Two-inverter latch below threshold: comments on the supply at which it becomes bistable

[1] On "off-current ratio K"
The model has four transistors and two nodes. All voltages are referred to ground, and vt = kB·T/q. The transistor currents, with the same slope factor n ≥ 1 for both types, are

I_N = I0N · exp(V_GS/(n·vt)) · [1 − exp(−V_DS/vt)]
I_P = I0P · exp(V_SG/(n·vt)) · [1 − exp(−V_SD/vt)]

and K = I0N/I0P. Other currents and drain-induced barrier lowering are left out of the model. Let x, y and v be the input, output and supply voltages divided by vt. Equal currents at the output node give

E·(1 − e^(−y)) = 1 − e^(y−v), with E = K·e^((2x−v)/n).

This is a quadratic in e^y. Its positive root is the transfer curve y = f(x):

e^y = (e^v/2)·[1 − E + √((1 − E)² + 4E·e^(−v))].

The curve falls with x and stays between 0 and v.

[2] On "the gain must reach one"
Put g(u) = 1/(e^u − 1). Differentiating the logarithm of the current balance gives

f′(x) = −2/(n·w), with w = g(y) + g(v−y).

The latch states obey y = f(x) and x = f(y). One of them is the symmetric state x = y = m. With a capacitance at each node, the linearised node equations have negative trace, and their determinant has the sign of 1 − f′(x)·f′(y). A state is therefore stable if f′(x)·f′(y) < 1. The symmetric state loses stability where f′(m) = −1, that is, where g(m) + g(v−m) = 2/n.

[3] On "solve for the onset"
The condition in [2] is met by splitting the sum with one parameter s, −1 < s < 1:

g(m) = (1 + s)/n, g(v−m) = (1 − s)/n.

Hence e^m = (1+n+s)/(1+s) and e^(v−m) = (1+n−s)/(1−s). Their product gives the supply, and the current balance at x = y = m gives the ratio:

v = ln[1 + n(n+2)/(1 − s²)]
ln K = (1/n)·ln[(1+s)/(1−s)] + (1 − 1/n)·ln[(1+n+s)/(1+n−s)].

This pair is the closed solution. For n ≥ 1 the second line rises with s from −∞ to +∞, so each K has one s and one critical supply v_c. Exchanging K for 1/K changes the sign of s and leaves v_c as it was. Imbalance of either sign raises v_c, because v grows with s².

For n = 1 the parameter drops out: s = tanh(ln K/2), and

v_c = ln[1 + 3·cosh²(ln K/2)].

[4] On "above this supply"
The gain |f′(m)| is below one for v < v_c and above one for v > v_c. To see this, use the convexity of g: w ≥ 2g(v/2), so |f′(m)| ≤ (e^(v/2) − 1)/n, which tends to zero with v. For large v write m = v/2 + d. The current balance reads

d = −(n/2)·ln K + (n/2)·[ln(1 − e^(d−v/2)) − ln(1 − e^(−d−v/2))].

The bracket has the opposite sign to d, so |d| ≤ n·|ln K|/2. Then w tends to zero and the gain grows without bound. By [3] the gain equals one at a single supply, which is v_c.

[5] On "no other states appear earlier"
Loss of stability at m does not by itself exclude a pair of unequal states at a lower supply. The following argument excludes it for v ≤ 2 ln 3.

Let G be the inverse of f, and let S[F] = F‴/F′ − (3/2)(F″/F′)² be the Schwarzian derivative. With a = v/2, c = cosh(y − a) and ε = e^(−a),

S[G] = sinh a · B / [2(c − ε)²(cosh a − c)²]
B = (c² − 1)·sinh a − 2(cosh a − c)(c² + εc − 2).

Here c² + εc − 2 = (c² − 1) − (1 − εc), and εc < ε·cosh a < 1. Therefore

B > (c² − 1)·[sinh a − 2(cosh a − 1)].

The right side is not negative if tanh(a/2) ≤ 1/2, which means v ≤ 2 ln 3. So S[G] > 0, and the rule for inverse functions gives S[f] < 0. The chain rule for S then gives S[φ] < 0 for the loop map φ(x) = f(f(x)). Since (φ′^(−1/2))″ = −½·S[φ]·φ′^(−1/2), the function Q = φ′^(−1/2) is strictly convex.

Suppose an unequal pair p < m < r exists, with r = f(p) and p = f(r). All three points are fixed points of φ. By the mean value theorem φ′ = 1, and so Q = 1, somewhere between p and m and again between m and r. Convexity gives Q(m) < 1, hence φ′(m) = f′(m)² > 1. It also gives Q > 1 at p and r, so both outer states are stable. By [4], no such pair exists for v ≤ v_c.

Conversely, if φ′(m) > 1, then φ(x) − x is positive at x = 0 and negative just below m. It has a zero between them, which supplies the pair. If v_c < 2 ln 3, v_c is thus the onset of bistability.

[6] On "to second order in ln K"
Near s = 0 the two lines of [3] become

ln K = 4s/(1+n) + O(s³)
v_c = 2 ln(1+n) + n(n+2)·s²/(1+n)² + O(s⁴).

Eliminating s gives the general statement:

Vmin = vt·[2 ln(1+n) + n(n+2)·(ln K)²/16] + O((ln K)⁴).

The argument in [5] covers it for 1 ≤ n < 2 and sufficiently small |ln K|, since then v_c < 2 ln 3.

[7] On the numbers
Take a model FinFET pair with given n = 1.05 and K = 0.5 at 300 K, so that vt = 25.85 mV. The second line of [3] gives s = −0.3412, and v_c = 1.531 lies below 2 ln 3 = 2.197, as [5] requires.

Onset for K = 1: 37.115 mV
Onset from the closed solution: 39.589 mV
Onset from the second-order formula: 39.601 mV
Penalty from the closed solution: 2.474 mV
Penalty from the second-order formula: 2.486 mV

The second-order penalty exceeds the closed one by 0.48 %.

How far from K = 1 does the second-order formula follow the closed solution? The critical supply vt·v_c is plotted from both against K, with n = 1.05 and T = 300 K held fixed; the horizontal line marks v = 2 ln 3, the bound up to which [5] identifies v_c with the onset of bistability. The curves nearly coincide around their common minimum at K = 1, and towards either end the second-order formula runs visibly above the closed solution.

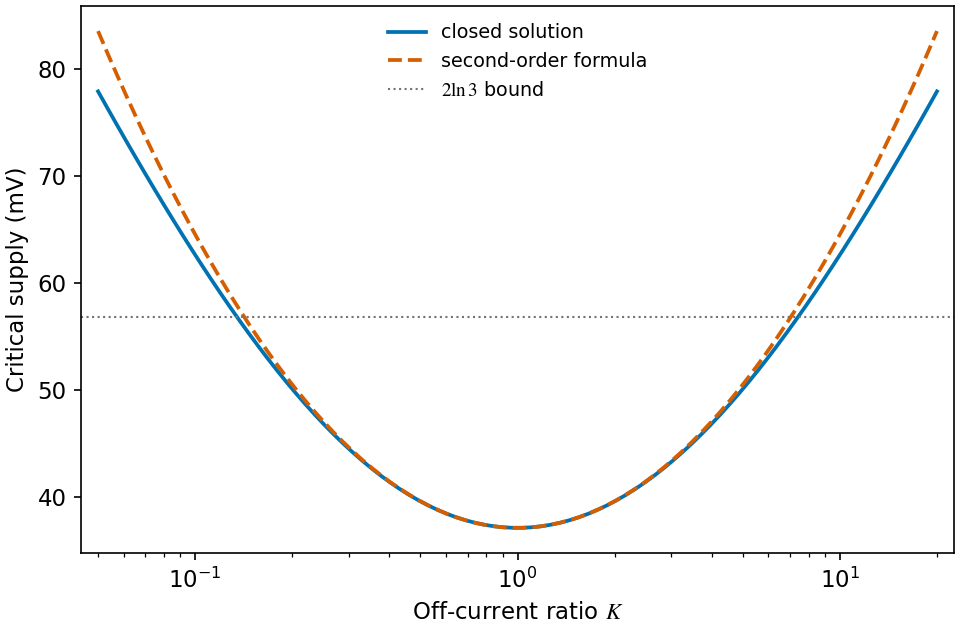

[8] On what the penalty does
Choose a supply of 38 mV, which lies between the onsets for K = 1 and K = 0.5. The balanced latch is bistable there. The imbalanced latch has gain |f′(m)| = 0.943 and a single state.

At 45 mV the imbalanced latch has the stable node pair 13.81 mV and 39.06 mV, together with the pair in which the nodes are exchanged. The product of the two inverter slopes in either state is 0.474, below one. The symmetric state at 27.79 mV has the product 1.46, above one, and is unstable.